# Zero temperature as an assumption: the floor of the two-stage Kondo dip

## Result and model

- T-shaped double dot: dot 1 couples equally to leads L and R; dot 2 holds a spin coupled to dot 1 alone.
- Lead combinations: even $(L+R)/\sqrt2$, odd $(L-R)/\sqrt2$. With $G_0=2e^2/h$ and mirror symmetry,

$$G(T=0)=\frac{G_0}{2}\sum_\sigma \sin^2(\delta_{e\sigma}-\delta_{o\sigma}).$$

- Dot 1 couples to the even channel alone, so $\delta_o=0$.
- Premises: wide band, interactions on the dots only, particle-hole symmetry, zero field, singlet below triplet by $\Delta>0$.
- The dots hold one electron per spin. The Friedel sum rule gives $\delta_e=\pi$, hence $G(0)=0$.
- The dip has the width $T_2$ of the second screening stage. Model relation, with its prefactor set to one:

$$T_2=T_K\exp\!\left(-\frac{c\,k_BT_K}{\Delta}\right).$$

Here $T_K$ is the first-stage temperature and $c$ a positive number. $T_2\to0$ as $\Delta\to0^+$, where the Kosterlitz–Thouless transition lies.

**Assumption examined:** $T=0$.

## Where it enters

Let $\omega$ be the energy from the Fermi level, $f$ the Fermi function, and $-i\Gamma$ the lead self-energy of dot 1. For equal couplings the linear-response conductance is

$$G=G_0\int d\omega\,(-f')\,\mathcal T(\omega),\qquad \mathcal T=-\Gamma\,\mathrm{Im}\,G_{11}=\frac{1-\mathrm{Re}\,S}{2},$$

with $G_{11}$ the retarded function of dot 1 and $S=1-2i\Gamma G_{11}$ the elastic amplitude of the even channel. Define the inelastic loss $P=1-|S|^2$. Then

$$\mathcal T=\frac{|1-S|^2}{4}+\frac{P}{4}.$$

The phase-shift formula uses $T=0$ twice:

1. $-f'$ becomes a delta function, so $\delta_e$ is taken at $\omega=0$.
2. $P(\omega=0)=0$, so $S=e^{2i\delta_e}$ and $\mathcal T=\sin^2\delta_e$.

Both steps must be redone at $T>0$. Write $S=\sqrt{1-P}\,e^{2i\delta}$ and measure $\delta$ from $\pi$. To second order in energy,

$$\mathcal T=\delta^2+\frac P4. \tag{1}$$

## Elastic part

For $T\ll T_2$ the singlet is a Fermi liquid. Its phase shift depends on energy and on the occupation $n_{-\sigma}$ of the opposite spin:

$$\delta_\sigma(\omega)=\alpha\omega+\varphi\int d\varepsilon\,[n_{-\sigma}(\varepsilon)-\theta(-\varepsilon)].$$

**Fix $\varphi$.** Premise: the dot charge is frozen. A shift $\mu$ of the Fermi level must leave $\delta_\sigma(\mu)=(\alpha+\varphi)\mu$ at zero, so $\varphi=-\alpha$.

**Fix $\alpha$.** Apply a field $B$ to all electrons, with one $g$-factor. The Fermi levels, measured in kinetic energy, move to $\sigma b$ with $b=g\mu_BB/2$. Then $\delta_\sigma=2\sigma\alpha b$, and the impurity moment is

$$m=g\mu_B\frac{\delta_\uparrow-\delta_\downarrow}{2\pi}=\frac{(g\mu_B)^2\alpha}{\pi}B.$$

Convention: $T_2$ is defined by the zero-temperature impurity susceptibility $\chi=(g\mu_B)^2/(4k_BT_2)$. Hence

$$\alpha=\frac{\pi}{4k_BT_2}.$$

At $B=0$ and $T>0$ the integral over $n_{-\sigma}-\theta$ vanishes, because $f(\varepsilon)-\theta(-\varepsilon)$ is odd. Thus $\delta=\alpha\omega$.

## Inelastic part

Represent $\varphi$ by a contact interaction $U_*$ between opposite spins, with density of states $\nu$ per spin. A weak potential $V$ gives $\delta=-\pi\nu V$. The mean field $V=U_*\nu\int d\varepsilon\,(n_{-\sigma}-\theta)$ then gives $\varphi=-\pi\nu^2U_*$, so

$$U_*=\frac{\alpha}{\pi\nu^2}.$$

At second order the added electron goes from $\omega$ to $\varepsilon_1$ and gives $\Omega=\omega-\varepsilon_1$ to a pair of opposite spin. The retarded amplitude also contains the reverse process. Together,

$$-\mathrm{Im}\,\Sigma=\pi U_*^2\nu^3X(\omega),\qquad P=-4\pi\nu\,\mathrm{Im}\,\Sigma=4\alpha^2X(\omega).$$

**Phase space $X$.** With $n_B(\Omega)=1/(e^{\Omega/k_BT}-1)$, the pair integral is

$$\int d\varepsilon\,f(\varepsilon)[1-f(\varepsilon+\Omega)]=\Omega\,[1+n_B(\Omega)],$$

and the reverse process gives $\Omega\,n_B(\Omega)$. Weight these by $1-f(\varepsilon_1)$ and $f(\varepsilon_1)$, add, and use $1-f(\omega-\Omega)=f(\Omega-\omega)$:

$$X(\omega)=\int d\Omega\;\Omega\,[n_B(\Omega)+f(\Omega-\omega)].$$

- Derivative: $X'(\omega)=\int d\Omega\,\Omega\,[-f'(\Omega-\omega)]=\omega$.
- Start value: $X(0)=(k_BT)^2\int_{-\infty}^{\infty}dx\,x/\sinh x=\pi^2(k_BT)^2/2$.

Therefore

$$X=\frac{\omega^2+(\pi k_BT)^2}{2},\qquad \frac P4=\frac{\alpha^2}{2}\left[\omega^2+(\pi k_BT)^2\right].$$

## First correction

Insert both parts in (1) and average with $\int d\omega\,(-f')\,\omega^2=(\pi k_BT)^2/3$:

| Part | Contribution to $G/G_0$ |
|---|---|
| elastic, $\delta^2$ | $\frac13(\pi\alpha k_BT)^2$ |
| inelastic, $P/4$ | $\frac23(\pi\alpha k_BT)^2$ |

The sum is

$$\boxed{\frac{G(T)}{G_0}=\frac{\pi^4}{16}\left(\frac{T}{T_2}\right)^2+\dots}$$

- The coefficient is 6.09.
- Thermal averaging of $\sin^2(\delta_e-\delta_o)$ alone gives one third of the correction. The other two thirds come from the loss of unitarity of $S$.

## Size in the T-shaped double dot

Insert the model relation for $T_2$:

$$\frac{G(T)}{G_0}\simeq\frac{\pi^4}{16}\left(\frac{T}{T_K}\right)^2\exp\!\left(\frac{2c\,k_BT_K}{\Delta}\right).$$

Take $T=$ 0.01 K, with assumed $T_K=$ 2 K, assumed $c=$ 1 and three assumed splittings $\Delta$. The values belong to this model.

| $\Delta$ (meV) | $T_2$ (K) | $T/T_2$ | elastic part of $G/G_0$ | full $G/G_0$ |
|---|---|---|---|---|
| 0.1 | 0.357 | 0.0280 | 0.00159 | 0.00478 |
| 0.08 | 0.232 | 0.0431 | 0.00377 | 0.0113 |
| 0.06 | 0.113 | 0.0884 | 0.0159 | 0.0476 |

The $T=0$ formula gives zero in every row. Temperature and $T_K$ are the same throughout; the growth down the table comes from the exponential in $1/\Delta$.

**Splitting for a chosen floor.** Set the leading term equal to $\eta$ and solve:

$$\Delta_\eta=\frac{2c\,k_BT_K}{\ln\!\left[16\,\eta\,T_K^2/(\pi^4T^2)\right]},$$

for a logarithm above zero. With $\eta=$ 0.05 and the same $T$, $T_K$ and $c$, $\Delta_\eta=$ 0.0595 meV. A smaller splitting gives a larger leading term.

Setting the leading term equal to $\eta$ selects the splitting at which the full curve meets the chosen floor. The plot shows this term and its elastic part against $\Delta$, with $T=$ 0.01 K, $T_K=$ 2 K and $c=$ 1 held fixed. Both curves rise steeply as $\Delta$ decreases, and the elastic part stays at one third of the full term.

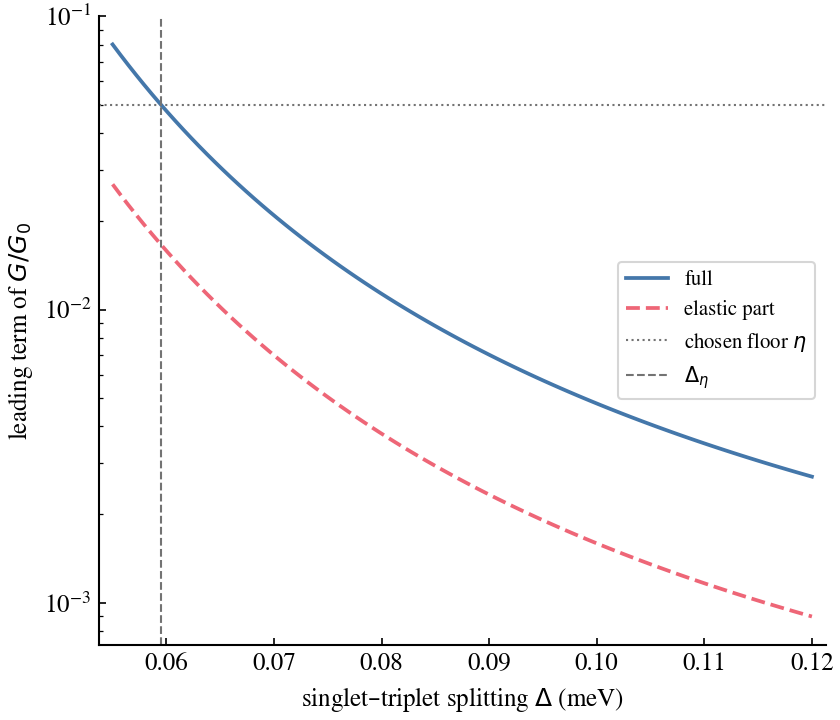

**Order of limits.** At fixed $\Delta>0$, $T\to0$ gives $G\to0$. At fixed $T>0$, $\Delta\to0^+$ sends $T_2$ to zero, and the premise $T\ll T_2$ fails before the transition is reached. The expansion therefore justifies the zero-temperature value $G=0$ as an approximation on the singlet side under the premise $T\ll T_K\exp(-c\,k_BT_K/\Delta)$.